First-order admixture and the quantitative adiabatic criterion

1. Premises and conventions

A system prepared in an eigenstate of a slowly varying Hamiltonian acquires amplitudes in the other instantaneous eigenstates. We calculate these amplitudes to first order in the rate of change and bound the total probability that they carry. There are three premises.

(a) The state space has finite dimension, and the state obeys iħ ∂ₜ|ψ⟩ = H(t)|ψ⟩ for 0 ≤ t ≤ T, where ∂ₜ is the time derivative.

(b) H(t) is Hermitian and three times continuously differentiable, and its eigenvalues E_m(t) are nondegenerate throughout this closed interval.

(c) At t = 0 the system is in the normalised eigenstate with label k.

By (b), all level spacings have a positive lower bound, and the orthonormal eigenvectors, defined by H(t)|m(t)⟩ = E_m(t)|m(t)⟩, can be chosen as smooth as H. Their phases remain to be fixed. For any smooth choice |m̃⟩, normalisation makes ⟨m̃|∂ₜm̃⟩ purely imaginary, so that

γ_m(t) = i ∫₀ᵗ ⟨m̃|∂ₜm̃⟩ dt′

is real. The vectors |m⟩ = exp(iγ_m)|m̃⟩ then satisfy

⟨m|∂ₜm⟩ = i ∂ₜγ_m + ⟨m̃|∂ₜm̃⟩ = 0.  (1)

We use this parallel-transport convention throughout. If H and |m̃⟩ return to their initial values at t = T, then γ_m(T) is the Berry phase, which is thus carried by the basis vectors.

A primed sum Σ′ runs over all labels except k. The norm ‖a‖ of a set of components a_m is (Σ′|a_m|²)^(1/2).

2. Equations for the amplitudes

Expand the state in the instantaneous basis with the dynamical phases taken out:

|ψ⟩ = Σ_m c_m exp(−iα_m)|m⟩,  α_m(t) = (1/ħ) ∫₀ᵗ E_m dt′.  (2)

Premise (c) gives c_k(0) = 1 and c_m(0) = 0 for m ≠ k. Define the transition frequencies ω_mj = (E_m − E_j)/ħ and the phases φ_mj = α_m − α_j, so that ∂ₜφ_mj = ω_mj and φ_mj(0) = 0.

When (2) is inserted in the Schrödinger equation, the derivatives of the dynamical phases cancel H|ψ⟩. Projecting the remaining terms on ⟨m| gives

∂ₜc_m = −Σ_j ⟨m|∂ₜj⟩ exp(iφ_mj) c_j.

The term j = m vanishes by (1). For the others, differentiate the eigenvalue equation:

(∂ₜH)|j⟩ + H|∂ₜj⟩ = (∂ₜE_j)|j⟩ + E_j|∂ₜj⟩.

Projection on ⟨m| with m ≠ j yields ⟨m|∂ₜH|j⟩ = (E_j − E_m)⟨m|∂ₜj⟩. Hence

∂ₜc_m = Σ_j K_mj exp(iφ_mj) c_j,  (3)

K_mj = −⟨m|∂ₜj⟩ = ⟨m|∂ₜH|j⟩/(E_m − E_j) for m ≠ j,  K_mm = 0.  (4)

Since ∂ₜH is Hermitian and the denominator changes sign on exchange of the labels, K_mj* = −K_jm. The coefficient matrix in (3) is therefore anti-Hermitian, and Σ_m|c_m|² stays equal to 1. The leakage probability, which is the probability of finding the system outside the level k, is

P(t) = Σ′|c_m|² = 1 − |c_k|².

Applying the Cauchy–Schwarz inequality to the equation for c_k gives

|∂ₜc_k| ≤ κ √P,  κ = (Σ′|K_mk|²)^(1/2).  (5)

By (1) and (4), κ is the length of the vector |∂ₜk⟩, that is, the speed at which the occupied eigenvector turns.

3. Integration by parts

For m ≠ k, the term j = k in (3) feeds the level m from the initial level. It is the product of the coupling K_mk and a phase factor that rotates at the frequency ω_mk. Their dimensionless ratio is

ε_m(t) = K_mk/ω_mk = ħ⟨m|∂ₜH|k⟩/(E_m − E_k)².  (6)

We write ε(t) = (Σ′|ε_m|²)^(1/2) for the norm of these ratios. Because ω_mk exp(iφ_mk) = −i ∂ₜexp(iφ_mk), equation (3) can be written

∂ₜc_m = −i ε_m c_k ∂ₜexp(iφ_mk) + Σ′_j K_mj exp(iφ_mj) c_j.

Integrate from 0 to t, treating the first term by parts and using the initial values:

c_m(t) = −i [ε_m(t) exp(iφ_mk(t)) c_k(t) − ε_m(0)] + R_m(t),  (7)

R_m(t) = ∫₀ᵗ [i exp(iφ_mk) ∂ₜ(ε_m c_k) + Σ′_j K_mj exp(iφ_mj) c_j] dt′.  (8)

No approximation has been made. The two boundary terms have the moduli |ε_m(t)||c_k(t)| and |ε_m(0)|, so they are small when the ratio (6) is small. The remainder R_m is an integral over the whole history and needs its own estimate.

4. A bound on the leakage

Remove the boundary term at time t from the amplitude by defining, for m ≠ k,

d_m = c_m + i ε_m exp(iφ_mk) c_k.  (9)

By (7), d_m = iε_m(0) + R_m, so ∂ₜd_m is the integrand of (8). In that integrand substitute c_j = d_j − iε_j exp(iφ_jk)c_k and use φ_mj + φ_jk = φ_mk. The result is

∂ₜd_m = Σ′_j K_mj exp(iφ_mj) d_j + s_m,  (10)

s_m = i exp(iφ_mk) (η_m c_k + ε_m ∂ₜc_k),

η_m = ∂ₜε_m − Σ′_j K_mj ε_j.  (11)

By (4), η_m = ⟨m|∂ₜχ⟩ with |χ⟩ = Σ′ε_j|j⟩. It measures how fast the vector of ratios changes, in phase and direction as well as in length.

The matrix acting on the d_j in (10) is a diagonal block of an anti-Hermitian matrix and is itself anti-Hermitian. The homogeneous equation therefore has a unitary propagator G(t, t′), and variation of constants gives

d(t) = G(t, 0) d(0) + ∫₀ᵗ G(t, t′) s(t′) dt′.

A unitary matrix preserves norms, and ‖d(0)‖ = ε(0). The triangle inequality then gives ‖d(t)‖ ≤ ε(0) + ∫₀ᵗ‖s‖dt′. From |c_k| ≤ 1 and (5) we have ‖s‖ ≤ ‖η‖ + εκ√P, and from (9) we have √P ≤ ‖d‖ + ε. Together these give

√P(t) ≤ ε(0) + ε(t) + V(t) + ∫₀ᵗ εκ√P dt′,  V(t) = ∫₀ᵗ ‖η‖ dt′.  (12)

Define two numbers that can be calculated from H(t) without solving the Schrödinger equation:

B = max_t [ε(0) + ε(t) + V(t)],  W = ∫₀ᵀ εκ dt.  (13)

Let p be the largest value of √P on the interval. Evaluating (12) at the time when this value is reached gives p ≤ B + Wp. For W < 1 it follows that

P(t) ≤ [B/(1 − W)]² for all 0 ≤ t ≤ T.  (14)

This is the quantitative adiabatic criterion: B ≪ 1 − W is sufficient for the system to stay in the level k with probability close to one. Since B is at least as large as every |ε_m(t)|, the criterion contains the condition

ħ|⟨m|∂ₜH|k⟩|/(E_m − E_k)² ≪ 1 for all m ≠ k and all t.  (15)

It also demands that the ratios be small when summed in quadrature, and that their accumulated variation V be small. As for W, it is at most the largest value of ε multiplied by ∫₀ᵀκ dt, the length of the path traced by |k⟩.

5. The slow limit and the first-order admixture

Let the Hamiltonian follow a fixed path at an adjustable pace, H(t) = H̃(τ) with τ = t/T, where the function H̃ does not depend on T. The energies and the eigenvectors obeying (1) are then functions of τ, and each time derivative of such a function supplies a factor 1/T. At fixed τ, the quantities K_mj, κ and ε_m are proportional to 1/T, and η_m is proportional to 1/T². Since dt = T dτ,

B = t_B/T,  W = t_W/T,

where the times t_B and t_W are properties of the path. For T > t_W the bound (14) becomes

P(t) ≤ [t_B/(T − t_W)]².  (16)

The leakage thus tends to zero at least as fast as 1/T², uniformly along the path. This is the adiabatic theorem under premises (a) to (c). A prescribed tolerance P ≤ P₀ is guaranteed by

T ≥ t_W + t_B/√P₀.  (17)

The bound treats the boundary terms and the remainder as being of the same order, 1/T. We now show that on a fixed path the remainder is of higher order. All order symbols refer to T → ∞ and are uniform in τ.

By (16) and (9), c_m and d_m are O(1/T) for m ≠ k. Inequality (5) then gives ∂ₜc_k = O(1/T²), and integration over a time of at most T gives c_k = 1 + O(1/T). Equation (10) gives ∂ₜd_m = O(1/T²).

The remainder R_m is the time integral of the right side of (10). The term containing ε_m ∂ₜc_k is O(1/T³), and so contributes O(1/T²). Each of the other terms has the form f exp(iφ), with f = K_mj d_j (j ≠ m) or f = iη_m c_k, and with a frequency ω = ∂ₜφ that is bounded away from zero. In both cases f = O(1/T²) and ∂ₜf = O(1/T³); the estimate of ∂ₜη_m uses the third derivative of H allowed by (b). A second integration by parts gives

∫₀ᵗ f exp(iφ) dt′ = [f exp(iφ)/(iω)]₀ᵗ + i ∫₀ᵗ exp(iφ) ∂ₜ(f/ω) dt′.

The first term is O(1/T²). Because ∂ₜω = O(1/T), the integrand of the second is O(1/T³), and its integral is O(1/T²) too. Hence R_m = O(1/T²). Replacing c_k by 1 in (7) makes an error of the same order, and we obtain the first-order admixture

c_m(t) = −i [ε_m(t) exp(iφ_mk(t)) − ε_m(0)] + O(1/T²),  (18)

with the leakage probability

P(t) = Σ′|ε_m(t) exp(iφ_mk(t)) − ε_m(0)|² + O(1/T³).  (19)

The two terms of (18) play different parts. Inserted in (2), the first adds −iΣ′ε_m(t)|m⟩ to the vector |k⟩, with the dynamical phase of the level k. This admixture follows the present rate of change and vanishes whenever ∂ₜH does. The second term is a constant amplitude in the level m, evolving with that level's own dynamical phase. It arises when the motion starts at a nonzero rate.

If ∂ₜH vanishes at t = 0, equation (19) reduces to P(t) = ε(t)² + O(1/T³). If it also vanishes at t = T, both boundary terms are zero at the end, and (18) gives P(T) = O(1/T⁴). If H is held constant after T, the amplitudes stay constant by (3), so P(T) is the leakage that remains.

6. Why small ratios are not sufficient

Condition (15) by itself does not imply small leakage. To prove this, take two levels with the Pauli matrices σ_x, σ_y, σ_z and

H = (ħω/2)(sin β cos Ωt σ_x + sin β sin Ωt σ_y + cos β σ_z),

where ω and Ω are positive and 0 < β < π/2. The energies are ±ħω/2, and the eigenvectors that obey (1) are

|+⟩ = exp(−iΩt sin²(β/2)) (cos(β/2), exp(iΩt) sin(β/2)),

|−⟩ = exp(−iΩt cos²(β/2)) (sin(β/2), −exp(iΩt) cos(β/2)).

Start in |−⟩. Equation (4) gives

K₊₋ = ig exp(−iΩt cos β),  g = (Ω/2) sin β.

Now choose Ω cos β = ω. The phase of K₊₋ then cancels the factor exp(iωt) in (3), which becomes ∂ₜc₊ = igc₋ and ∂ₜc₋ = igc₊. The solution is c₋ = cos gt, c₊ = i sin gt, and the leakage reaches 1 at t = π/(2g). Yet ε = g/ω = (tan β)/2 is constant and can be made as small as we please by reducing β.

The criterion (14) accounts for this. Although ε₊ has constant modulus, its phase rotates at the rate ω, so ‖η‖ = εω = g and V = gt. At the time of complete transfer V = π/2, and B exceeds 1. There is no conflict with (16): traversing the same path more slowly lowers Ω at fixed ω and removes the resonance.

7. Illustration: a Stark ramp at n = 30

As a model of a sodium Rydberg atom, take one electron in a uniform electric field F. We assume hydrogenic levels, with zero quantum defects and an infinitely heavy core, shifted by the linear Stark effect:

E(n, q) = −E_h/(2n²) + (3/2) n q e a₀ F.

Here n is the principal quantum number, E_h the Hartree energy, a₀ the Bohr radius and e the elementary charge. The difference q of the parabolic quantum numbers runs in steps of two between ±(n − 1 − |m_ℓ|), where m_ℓ is the magnetic quantum number.

The model retains two states with m_ℓ = 1: the highest of the manifold n₁ = 30, with q₁ = 28, and the lowest of the manifold n₂ = 31, with q₂ = -29. The ionic core is represented by a constant real coupling Δ/2 between them, with the assumed value Δ/h = 500 MHz, where h = 2πħ. All the numbers below belong to this two-state model.

The uncoupled energies differ by E(n₁, q₁) − E(n₂, q₂) = μ(F − F_c), where

μ = (3/2)(n₁q₁ − n₂q₂) e a₀ = 2608.5 e a₀,

F_c = (E_h/2μ)(1/n₁² − 1/n₂²) = 69.5 V/cm.

The mean of the two energies contributes a common phase and is dropped. In the basis of the two Stark states, in the order given,

H = (Δ/2)(xσ_z + σ_x),  x = μ(F − F_c)/Δ.  (20)

Let F rise linearly through an interval δF = 1 V/cm, centred on F_c, in the time T = 100 ns. Then x runs from −x_e to x_e, with x_e = μδF/(2Δ) = 3.34. The atom starts in the lower eigenstate of (20), which has mainly n₁ character before the crossing and mainly n₂ character after it.

The energies are ±(Δ/2)√(1 + x²). With cot θ = x and 0 < θ < π, the eigenvectors are |+⟩ = (cos(θ/2), sin(θ/2)) and |−⟩ = (sin(θ/2), −cos(θ/2)). Being real and normalised, they obey (1). Since ⟨+|σ_z|−⟩ = sin θ = 1/√(1 + x²) and ∂ₜH = (μδF/2T)σ_z, equation (6) gives

ε₊ = ε_c/(1 + x²)^(3/2),  ε_c = ħμδF/(2Δ²T).  (21)

The ratio peaks at the crossing, where it is ε_c = 0.0106. At either end of the ramp it is ε_e = 2.51 × 10⁻⁴.

For two levels η₊ = ∂ₜε₊. Since ε₊ is real and positive, rises once and falls once, the quantity ε(0) + ε(t) + V(t) equals 2ε(t) before the crossing and 2ε_c after it. Thus B = 2ε_c. From ∂ₜx = 2Δε_c/ħ we find ω₊₋ dt = √(1 + x²) dx/(2ε_c) and κ dt = dx/[2(1 + x²)]. Integration over the ramp gives W and the total phase Φ = φ₊₋(T):

W = ε_c x_e(3 + 2x_e²)/[3(1 + x_e²)^(3/2)] = 0.00706,

Φ = [x_e√(1 + x_e²) + arsinh x_e]/(2ε_c) = 637.7 rad.

By (14), the leakage is at most 4.58 × 10⁻⁴ at every instant. By (17), a tolerance P₀ = 0.0001 over the same field interval is guaranteed for T ≥ 213 ns.

For the ramp of 100 ns, the phase at the crossing is Φ/2 by symmetry, and the leading term of (19) gives

P(T/2) ≈ ε_c² + ε_e² − 2ε_cε_e cos(Φ/2) = 1.131 × 10⁻⁴,

P(T) ≈ 4ε_e² sin²(Φ/2) = 2.520 × 10⁻⁷.  (22)

The error of these values can be found by solving the model in closed form. With λ = 1/(4ε_c), the components (u, v) of the state in the Stark basis obey

i du/dx = λ(xu + v),  i dv/dx = λ(u − xv).

Eliminating v and writing u = exp(−iλx²/2) w gives d²w/dx² − 2iλx dw/dx + λ²w = 0. In the variable z = iλx² this is Kummer's equation with parameters iλ/4 and 1/2. In terms of the confluent hypergeometric function M, the solution that equals (1, 0) at x = 0 is

u = exp(−iλx²/2) M(iλ/4, 1/2, iλx²),

v = −iλx exp(−iλx²/2) M(1 + iλ/4, 3/2, iλx²).

Complex conjugation of the two equations shows that (−v*, u*) is a second solution. The matrix U(x) with these two solutions as columns is unitary, and U(x)U(−x_e)† propagates the state from the start of the ramp to the point x. Applying it to the initial state and projecting on |+⟩ gives P(T/2) = 1.134 × 10⁻⁴ and P(T) = 2.521 × 10⁻⁷.

Both values lie below the bound (14), and the first-order values (22) agree with them to within one per cent. The peak ratio ε_c sets the admixture at the crossing. The leakage left after this ramp is set by the ratio ε_e at its two ends and by the phase Φ, and it is smaller than ε_c² by a factor of 450.

The closed-form leakage at the crossing, P(T/2), is compared in the figure with its first-order value (22) and with the bound (14) for different ramp times T, at fixed δF = 1 V/cm and Δ/h = 500 MHz. The first-order value departs from the closed form for the fastest ramps, where ε_c is no longer small, and merges with it as T grows. For slow ramps all three curves fall essentially as 1/T², and the bound lies above the leakage by a factor of about 4, because B = 2ε_c.

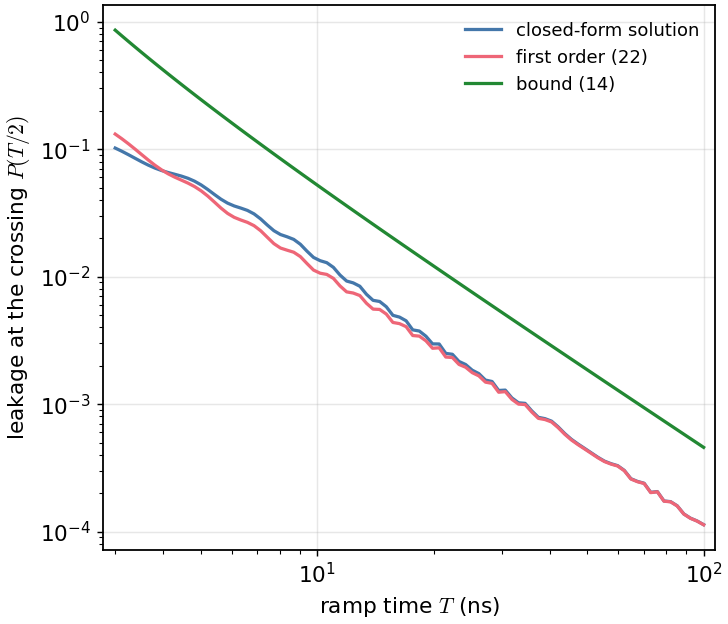

